# Fragility index of a VFT liquid

The structural relaxation time $\tau(T)$ of an undercooled liquid is taken in the Vogel–Fulcher–Tammann (VFT) form

$$\tau(T)=\tau_0\exp\!\left[\frac{D\,T_0}{T-T_0}\right],\qquad T>T_0,$$

with constants $\tau_0>0$, $D>0$ and $T_0>0$. Here $T$ is the absolute temperature, $D$ is the dimensionless strength parameter, and $T_0$ is the temperature at which the expression diverges. The liquid is in metastable equilibrium: it has not crystallised, and $\tau$ depends on its present temperature alone.

The glass transition temperature $T_g$ is defined by a chosen reference time $\tau_g>\tau_0$ through $\tau(T_g)=\tau_g$. The fragility index is the slope

$$m=\left.\frac{d\log_{10}\tau}{d(T_g/T)}\right|_{T=T_g},$$

in which $T_g$ is held fixed during the differentiation. Two abbreviations measure the distance between $\tau_0$ and $\tau_g$:

$$m_{\min}=\log_{10}\frac{\tau_g}{\tau_0},\qquad \Lambda=\ln\frac{\tau_g}{\tau_0}=m_{\min}\ln 10 .$$

The logarithm of a time means the logarithm of its numerical value in a fixed unit. A change of that unit adds a constant and leaves $m$ unchanged.

## Problem 1: Fragility as an activation energy

Define the apparent activation energy of a differentiable $\tau(T)$ by

$$E(T)=k_B\frac{d\ln\tau}{d(1/T)} .$$

Express $m$ through $E(T_g)$. Then evaluate $m$ for an Arrhenius liquid, $\tau=\tau_0\exp(E_A/k_BT)$ with constant $E_A>0$.

### Solution

Since $T_g$ is a constant, $d(T_g/T)=T_g\,d(1/T)$. With $\log_{10}\tau=\ln\tau/\ln 10$ the definition becomes

$$m=\frac{1}{T_g\ln 10}\left.\frac{d\ln\tau}{d(1/T)}\right|_{T_g}=\frac{E(T_g)}{k_BT_g\ln 10}.$$

The fragility is therefore the apparent activation energy at $T_g$, measured in units of $k_BT_g\ln 10$.

For the Arrhenius liquid, $\ln\tau=\ln\tau_0+E_A/k_BT$, so $E(T)=E_A$ at every temperature. The definition of $T_g$ gives $E_A/k_BT_g=\Lambda$. Hence

$$m=\frac{\Lambda}{\ln 10}=m_{\min}.$$

The Arrhenius fragility is fixed by the two times $\tau_0$ and $\tau_g$. The activation energy sets $T_g$ and then drops out of $m$.

## Problem 2: The activation energy of the VFT law

Find $E(T)$ for the VFT law. Determine its high-temperature limit and the sign of its change on cooling.

### Solution

Let $u=1/T$. The exponent becomes

$$\frac{DT_0}{1/u-T_0}=\frac{DT_0u}{1-T_0u}.$$

The quotient rule gives

$$\frac{d}{du}\frac{DT_0u}{1-T_0u}=DT_0\,\frac{(1-T_0u)+T_0u}{(1-T_0u)^2}=\frac{DT_0}{(1-T_0u)^2}.$$

Returning to $T$,

$$E(T)=k_BDT_0\left(\frac{T}{T-T_0}\right)^2 .$$

As $T\to\infty$ the bracket tends to 1 and $E\to k_BDT_0$. On cooling towards $T_0$, the ratio $T/(T-T_0)=1/(1-T_0/T)$ grows, so $E$ rises. This rise bends the plot of $\log_{10}\tau$ against $1/T$ upwards.

Combining this result with Problem 1 gives a first form of the fragility:

$$m=\frac{D\,T_0T_g}{\ln 10\,(T_g-T_0)^2}.$$

It contains $T_0$ and $T_g$ as well as $D$. The definition of $T_g$ supplies the relation that removes both temperatures.

## Problem 3: Where the glass transition lies

Show that the condition $\tau(T_g)=\tau_g$ has one solution above $T_0$, and find the ratio $r=T_0/T_g$.

### Solution

On $T>T_0$ the function $DT_0/(T-T_0)$ is continuous and strictly decreasing. It falls from infinity at $T\to T_0^+$ to zero at $T\to\infty$. It therefore takes the positive value $\Lambda$ once:

$$\frac{DT_0}{T_g-T_0}=\Lambda .$$

Solving for $T_g$ gives

$$T_g=T_0\left(1+\frac{D}{\Lambda}\right),\qquad r=\frac{T_0}{T_g}=\frac{\Lambda}{D+\Lambda}.$$

The complementary fraction is

$$1-r=\frac{D}{D+\Lambda}.$$

At fixed $\Lambda$, a larger $D$ places $T_0$ further below $T_g$ on the relative scale. In this section a VFT liquid is called strong if $D>\Lambda$, which is equivalent to $T_0<T_g/2$.

## Problem 4: The fragility index

Eliminate the temperatures from $m$ and obtain it as a function of $m_{\min}$ and $D$.

### Solution

Split the first form of $m$ into two factors:

$$m=\left[\frac{DT_0}{\ln 10\,(T_g-T_0)}\right]\left[\frac{T_g}{T_g-T_0}\right].$$

By Problem 3 the first factor equals $\Lambda/\ln 10=m_{\min}$. The second factor is

$$\frac{1}{1-r}=\frac{D+\Lambda}{D}=1+\frac{m_{\min}\ln 10}{D}.$$

The product is

$$\boxed{\,m=m_{\min}+\ln(10)\,\frac{m_{\min}^2}{D}\,}$$

The first term is the Arrhenius slope of Problem 1. The second is the added steepness due to the curvature of the VFT law.

The same factors give the compact relation $m=m_{\min}/(1-T_0/T_g)$. The strong-liquid condition $D>\Lambda$ is thus equivalent to $m<2m_{\min}$.

## Problem 5: The Arrhenius limit

Let $D\to\infty$ at fixed $\tau_0$, $\tau_g$ and $T_g$. Find the limits of $T_0$, $DT_0$, $\tau(T)$ and $m$. Then explain what changes if $T_0$ is held fixed instead of $T_g$.

### Solution

At fixed $T_g$, Problem 3 gives

$$T_0=\frac{\Lambda T_g}{D+\Lambda}\to0,\qquad DT_0=\frac{\Lambda T_g}{1+\Lambda/D}\to\Lambda T_g .$$

For each fixed $T>0$ the exponent then obeys

$$\frac{DT_0}{T-T_0}\to\frac{\Lambda T_g}{T}.$$

The VFT law goes over into

$$\tau(T)\to\tau_0\exp\!\left(\frac{\Lambda T_g}{T}\right),$$

an Arrhenius law with $E_A=k_BT_g\Lambda$. The boxed formula gives $m\to m_{\min}$, in agreement with Problem 1.

For finite $D$ the second term of the boxed formula is positive, so $m>m_{\min}$. Moreover,

$$\frac{\partial m}{\partial D}=-\ln(10)\,\frac{m_{\min}^2}{D^2}<0 .$$

Within the VFT family, $m_{\min}$ is the lower bound of the fragility at given $\tau_0$ and $\tau_g$. It is approached as $D$ grows and is not reached at finite $D$.

If $T_0$ is fixed instead, $T_g=T_0(1+D/\Lambda)$ grows without bound. The formula for $m$ has the same limit because it contains neither temperature. At fixed $T>T_0$, however, the exponent $DT_0/(T-T_0)$ diverges, so $\tau(T)$ has no finite limit. A limiting Arrhenius function at fixed $T$ therefore requires $DT_0$ to stay finite, as it does at fixed $T_g$.

## Problem 6: The whole curve from two numbers

Let $x=T_g/T$. Write $\log_{10}(\tau/\tau_0)$ in terms of $x$, $m$ and $m_{\min}$. Compare it with the Arrhenius liquid that has the same $\tau_0$, $\tau_g$ and $T_g$. Then find the temperature $T_n$ at which $\tau$ lies $n$ decades below $\tau_g$, where $0<n<m_{\min}$.

### Solution

Dividing numerator and denominator of the VFT exponent by $T_g$ gives

$$\log_{10}\frac{\tau}{\tau_0}=\frac{Dr}{\ln 10\,(1/x-r)}=\frac{Dr\,x}{\ln 10\,(1-rx)}.$$

Problem 3 gives $Dr=\Lambda(1-r)$, and Problem 4 gives $1-r=m_{\min}/m$. Therefore

$$\log_{10}\frac{\tau}{\tau_0}=\frac{m_{\min}^2\,x}{m-(m-m_{\min})x}.$$

The condition $T>T_0$ means $rx<1$, so the denominator is positive. At $x=1$ the right side equals $m_{\min}$, as the definition of $T_g$ demands.

The Arrhenius liquid has $\log_{10}(\tau_A/\tau_0)=m_{\min}x$. Subtraction gives

$$\log_{10}\frac{\tau}{\tau_A}=\frac{m_{\min}(m-m_{\min})\,x\,(x-1)}{m-(m-m_{\min})x}.$$

The sign is that of $x-1$. Above $T_g$ the VFT liquid relaxes faster than its Arrhenius counterpart, and below $T_g$ it relaxes more slowly. The curves meet at $T_g$ with different slopes.

For the temperature $T_n$, set the VFT exponent equal to $(m_{\min}-n)\ln 10$:

$$T_n-T_0=\frac{DT_0}{(m_{\min}-n)\ln 10}=(T_g-T_0)\frac{m_{\min}}{m_{\min}-n}.$$

Subtract $T_g-T_0$ from both sides and use $T_g-T_0=T_g\,m_{\min}/m$:

$$T_n=T_g\left[1+\frac{m_{\min}\,n}{m\,(m_{\min}-n)}\right].$$

At fixed $m_{\min}$, $n$ and $T_g$, the heating interval $T_n-T_g$ is inversely proportional to $m$. Its initial rate is $dT_n/dn=T_g/m$ at $n=0$. Setting $m=m_{\min}$ gives the Arrhenius result $T_n=T_gm_{\min}/(m_{\min}-n)$.

## Problem 7: Inversion and the choice of reference time

(a) Find $D$ from $m$ and $m_{\min}$, and find how a small relative error in $m$ carries over to $D$.

(b) For one liquid, with $\tau_0$, $D$ and $T_0$ unchanged, replace the reference time $\tau_g$ by $10\tau_g$. Find the changes in $m$ and $T_g$.

### Solution

(a) For $m>m_{\min}$ the boxed formula inverts to

$$D=\ln(10)\,\frac{m_{\min}^2}{m-m_{\min}}.$$

At fixed $m_{\min}$,

$$\frac{d\ln D}{d\ln m}=-\frac{m}{m-m_{\min}}=-\left(1+\frac{D}{\Lambda}\right).$$

The last step uses $m=m_{\min}(1+\Lambda/D)$. For a strong liquid, $D/\Lambda>1$, so a small relative error in $m$ is multiplied by more than 2 in magnitude. The reason is that $D$ depends on the excess $m-m_{\min}$, which is then smaller than half of $m$.

(b) The new reference time changes $m_{\min}$ to $m_{\min}+1$ and $\Lambda$ to $\Lambda+\ln 10$. Inserting the new value in the boxed formula and subtracting the old fragility gives

$$m'-m=1+\frac{\ln 10}{D}\left[(m_{\min}+1)^2-m_{\min}^2\right]=1+\frac{\ln 10\,(2m_{\min}+1)}{D}.$$

The new glass transition temperature is

$$T_g'=T_0\left(1+\frac{D}{\Lambda+\ln 10}\right)<T_g .$$

A longer reference time selects a lower temperature on the same curve, where the slope is larger. A value of $m$ is therefore complete when $\tau_g$ is stated with it. In the Arrhenius limit the change in $m$ reduces to 1, the change in $m_{\min}$ itself.

## Problem 8: A strong network liquid modelled on GeSe₂

Treat undercooled $\mathrm{GeSe_2}$ as a model network liquid that follows the VFT law. The assumed parameters are $D=$ 60, $T_g=$ 650 K and $\tau_0=$ 10⁻¹⁴ s. The reference time is chosen as $\tau_g=$ 100 s. The results belong to this model and are not measured properties of $\mathrm{GeSe_2}$.

(a) Check that the model liquid is strong, and find $T_0$, $m$ and the apparent activation energy at $T_g$.

(b) Compare it with the Arrhenius liquid of the same $\tau_0$, $\tau_g$ and $T_g$. Use the relaxation time at 600 K and the temperature at which $\tau=$ 10⁻⁶ s.

(c) Find the effect on $D$ of a fragility reading that is one unit too high, and the effect on $m$ and $T_g$ of a tenfold longer reference time.

### Solution

(a) The two times give $m_{\min}=$ 16 and $\Lambda=$ 36.8. Since $D>\Lambda$, the model liquid is strong in the sense of Problem 3. The divergence temperature is

$$T_0=\frac{\Lambda}{D+\Lambda}\,T_g,$$

which equals 247 K. The curvature term $\ln(10)\,m_{\min}^2/D$ equals 9.82, and the fragility is

$$m=m_{\min}+\ln(10)\,\frac{m_{\min}^2}{D},$$

which equals **25.8**. By Problem 1 the apparent activation energy at $T_g$ is $E(T_g)=m\,k_BT_g\ln 10$, or 3.33 eV. The high-temperature limit $k_BDT_0$ of the same law is 1.28 eV.

(b) The Arrhenius liquid has $m=m_{\min}$ and $E_A=k_BT_g\Lambda$. The relaxation times at 600 K follow from the two laws, with the liquid still in metastable equilibrium below $T_g$. The target time lies $n=\log_{10}(\tau_g/\tau)=$ 8 decades below $\tau_g$, and the formula for $T_n$ in Problem 6 gives the last row.

| Quantity | VFT model | Arrhenius liquid |
|---|---|---|
| Fragility $m$ | 25.8 | 16 |
| Activation energy at $T_g$ (eV) | 3.33 | 2.06 |
| $\tau$ at 600 K (s) | 1.85 × 10⁴ | 2150 |
| $T$ for $\tau=$ 10⁻⁶ s (K) | 1050 | 1300 |

Below $T_g$ the VFT model relaxes more slowly. Above $T_g$ it reaches the target time at a lower temperature. Both differences have the signs derived in Problem 6. Near $T_g$, the initial heating rate per decade, $T_g/m$, is 25.2 K for the VFT model and 40.6 K for the Arrhenius liquid.

The comparison in (b) is drawn over the whole curve as $\log_{10}(\tau/\tau_0)$ against $T_g/T$, with $D=$ 60 for the VFT model and $m_{\min}=$ 16 for both liquids. The VFT curve bends upwards and crosses the straight Arrhenius line at $T_g$, where it is the steeper of the two. It meets the horizontal line of the target time $\tau=$ 10⁻⁶ s at a larger $T_g/T$, hence at a lower temperature.

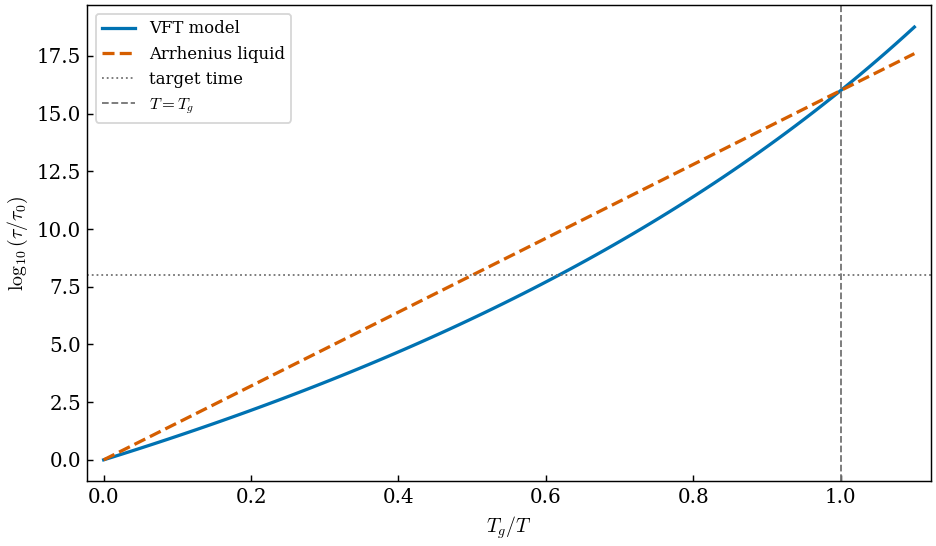

(c) If the fragility is read as $m+1$ with $m_{\min}$ unchanged, the inversion in Problem 7 returns $D=$ 54.5 instead of 60. The amplification factor for small relative errors, $1+D/\Lambda$, is 2.63.

For a reference time of $10\tau_g$ the same model liquid has $T_g'=$ 626 K and $m'=$ 28.1. The fragility rises by 2.27, although $\tau_0$, $D$ and $T_0$ have not changed. With the original reference time of 100 s, the fragility of the model is $m=$ 25.8, of which $m_{\min}=$ 16 is the Arrhenius part.